Shear coupling of the (10-12) twin: the fixed axial ratio

SUMMARY

For an hcp crystal with lattice parameters a and c and axial ratio γ = c/a, glide of the (10-12) twinning disconnection gives the coupling factor

β = (3 − γ²)/(√3 γ).

A minus sign inside indices belongs to the digit after it. Using this formula with one tabulated γ assumes that the axial ratio does not change between the reference state and the state in which the boundary moves. If the crystal strains by e_c along c and by e_a in every basal direction, the first correction is

Δβ/β₀ = K (e_c − e_a), with K = (γ₀² + 3)/(γ₀² − 3).

The subscript 0 marks the reference state. For γ₀ above √3, K is positive and larger than 1, and it grows without bound as γ₀ approaches √3.

PREMISES AND SIGNS

1. The boundary is flat and moves by pure glide of a single type of disconnection, with Burgers vector b and step height h.
2. The strain keeps each crystal hexagonal and is the same in both crystals when referred to their own axes. Uniform heating of a free bicrystal and hydrostatic pressure on it are the two cases treated here.
3. The two crystals are free to rotate relative to each other, and temperature and pressure are constant while the boundary moves.
4. The elastic shear strain caused by the driving stress is set to zero.

β is the shear that parent material undergoes when it becomes twin. If a layer of thickness x is converted, the crystal above it translates by βx relative to the crystal below.

The directions are fixed as follows. Take the lattice vectors A = a₃ − a₁, of length √3 a, and C, of length c along the c axis. They are perpendicular and span the plane of shear. Their sum D = A + C lies in (10-12) and has length L = √(3a² + c²). The unit vector m points along D. The unit vector n is the boundary normal, pointing to the side for which C·n is positive.

STEP 1: THE DISCONNECTION

Resolve the two parent vectors along (m, n):

C = (c²/L, h)
A = (3a²/L, −h)
h = √3 a c/L

The twin is the mirror image of the parent in the boundary plane. It therefore contains the vector

A′ = (3a²/L, h).

C and A′ reach the same height h. Joining the crystals at a step of this height leaves the difference of the two vectors as the Burgers vector:

b = A′ − C = ((3a² − c²)/L, 0).

The normal component is zero, so the disconnection can glide. Adding whole multiples of L to b gives the other differences available at this height. The value above is the shortest of them when 1 < γ < 3, and it is the mode used here.

Dividing the component along m by h gives

β = b/h = (3a² − c²)/(√3 a c) = (3 − γ²)/(√3 γ).

Lattice points at half the step height, and the second atom of the hcp basis, are taken to reach their twin sites by shuffles. These leave the translation b across the layer unchanged.

The sign has a direct reading. Conversion turns a parent vector of length c into a twin vector of length √3 a. For γ above √3 this is a shortening along the parent c axis, and β is negative.

STEP 2: WHERE THE ASSUMPTION ENTERS

Nothing in step 1 requires a and c to have their reference values. The vectors are those of the crystal at the moment the boundary moves. The assumption enters afterwards, when γ is replaced by the reference value γ₀.

The replacement acts very differently on h and b. To first order the step height changes by

Δh/h = (c² e_a + 3a² e_c)/(3a² + c²),

which is a weighted mean of the two strains. The Burgers vector contains the difference 3a² − c². When γ is close to √3, this is a small difference of two large terms, and a small strain changes it by a large fraction.

If e_a = e_c, then b and h scale alike and β stays the same. The correction therefore depends on the anisotropy of the strain.

STEP 3: THE CORRECTION

Write the coupling factor as

β = √3/γ − γ/√3 = −2 sinh u, with u = ln(γ/√3).

The variable u measures the logarithmic distance of the axial ratio from √3. Strain changes γ₀ to γ₀(1 + e_c)/(1 + e_a), so it shifts u₀ to u₀ + η, where

η = ln[(1 + e_c)/(1 + e_a)].

The addition theorem for sinh then gives, for u₀ ≠ 0,

β/β₀ = cosh η + coth u₀ sinh η.

To first order in the strains, cosh η = 1 and sinh η = η = e_c − e_a. Since coth u₀ = (γ₀² + 3)/(γ₀² − 3) = K, this is the correction stated in the summary:

Δβ/β₀ = K (e_c − e_a).

The absolute correction is

Δβ = −2 cosh(u₀) (e_c − e_a) = −(3 + γ₀²)/(√3 γ₀) · (e_c − e_a).

Three consequences follow.

First, for γ₀ above √3, a strain with e_c > e_a makes β more negative and so strengthens the coupling. For γ₀ below √3, the same strain weakens it as long as γ stays below √3. At the ideal sphere-packing ratio √(8/3), for example, K = −17.

Second, as u₀ goes to zero, the product u₀ coth u₀ goes to 1. The relative correction then approaches (e_c − e_a)/u₀, the strain anisotropy divided by the distance from √3.

Third, at γ₀ = √3 the uncorrected β is zero, while Δβ = −2(e_c − e_a). The whole coupling is then the correction.

STEP 4: SIZE FOR AN AXIAL RATIO ABOVE √3

Consider a model hcp metal with an assumed reference axial ratio γ₀ = 1.87. Its linear expansion coefficients are assumed constant, with α_c = 6 × 10⁻⁵ per K along c and α_a = 1.5 × 10⁻⁵ per K in the basal plane. The numbers below belong to this model.

For a temperature rise ΔT = 200 K the strains are e_c = α_c ΔT = 0.0120 and e_a = α_a ΔT = 0.00300. The results are:

Axial ratio: from 1.87 to 1.887
Amplification K: 13.1
Reference coupling β₀: −0.153
First-order relative correction: 11.8 %
Relative change from the full formula: 11.7 %
Coupling β after heating: −0.171

A strain anisotropy of 0.900 % has thus become a change in β of 11.7 %. Separating the two factors shows the source: h grows by 0.713 %, while the magnitude of b grows by 12.5 %.

Now let the boundary convert a layer 1 µm thick at constant temperature. At the reference temperature the upper crystal translates by 153 nm along −m. At the higher temperature it translates by 171 nm.

The dependence on γ₀ can be seen by keeping the same strains and assuming other axial ratios. Each line gives γ₀, then K, then the relative change of β from the full formula:

1.75 | 97.0 | 86.7 %
1.80 | 26.0 | 23.2 %
1.85 | 15.2 | 13.6 %
1.90 | 10.8 | 9.68 %

The closer γ₀ lies to √3, the larger the relative change.

The relative change of β climbs ever more steeply as γ₀ comes down towards √3, whereas well above √3 it varies only slowly. The curve is the full formula plotted against γ₀, with the strains held at e_c = 0.0120 and e_a = 0.00300; the vertical line marks the model metal at γ₀ = 1.87.

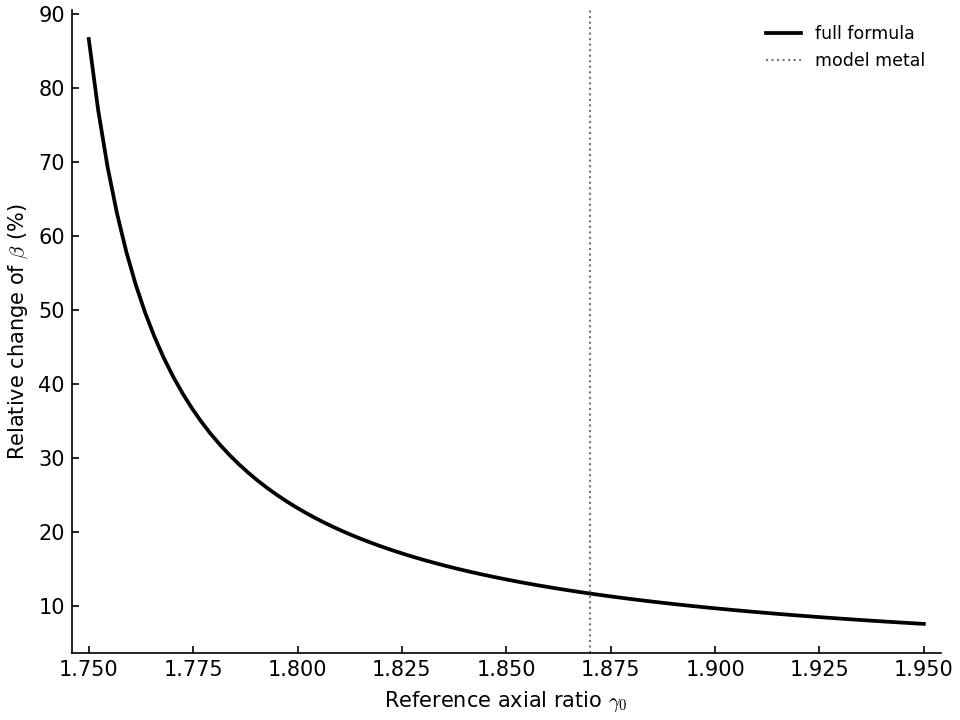

ROTATION OF THE CRYSTALS

Premise 3 is needed because the twin misorientation depends on γ. Let φ be the angle between the boundary trace D and the basal plane, so that tan φ = γ/√3. The mirror relation puts an angle π − 2φ between the two c axes. Differentiating, with sin 2φ = 1/cosh u, gives the first-order change of this angle:

Δ(π − 2φ) = −(e_c − e_a)/cosh u₀.

In the model with γ₀ = 1.87 the angle is 85.6° at the reference temperature and decreases by 0.510° on heating. With this rotation, both crystals keep the same spacing along D and the same period along the a axis normal to the plane of shear. They still match at the boundary after the strain.

EFFECT ON THE DRIVING STRESS

Let τ be the shear stress on the boundary, positive when it pushes the crystal on the +n side along +m. Converting a layer of thickness x does work τβx per unit area. The driving pressure for twin growth is therefore

P = τβ.

With β negative, a negative τ drives growth. At a fixed P the required stress magnitude is P/|β|. In the model, heating lowers it by 10.5 %.

USING THE CORRECTION

A tolerance on β sets a limit on ΔT. For a relative change of at most ε, the first-order formula gives

ΔT = ε/[K (α_c − α_a)],

which is 85.0 K in the model for ε = 0.05. Beyond that rise, γ should be evaluated at the temperature of the motion before β is calculated.

An error δγ in the axial ratio propagates in the same way, because δγ/γ₀ takes the place of e_c − e_a:

δβ/β₀ = K δγ/γ₀.

For the model, an error of 0.01 in γ₀ changes β by 6.99 %.

Hydrostatic pressure p enters through the linear compressibilities κ_c and κ_a. To first order e_c = −κ_c p and e_a = −κ_a p, which gives

Δβ/β₀ = −K (κ_c − κ_a) p.

If κ_c > κ_a and γ₀ is above √3, a small pressure weakens the coupling. When heating and pressure act together, their first-order contributions add:

Δβ/β₀ = K [(α_c − α_a) ΔT − (κ_c − κ_a) p].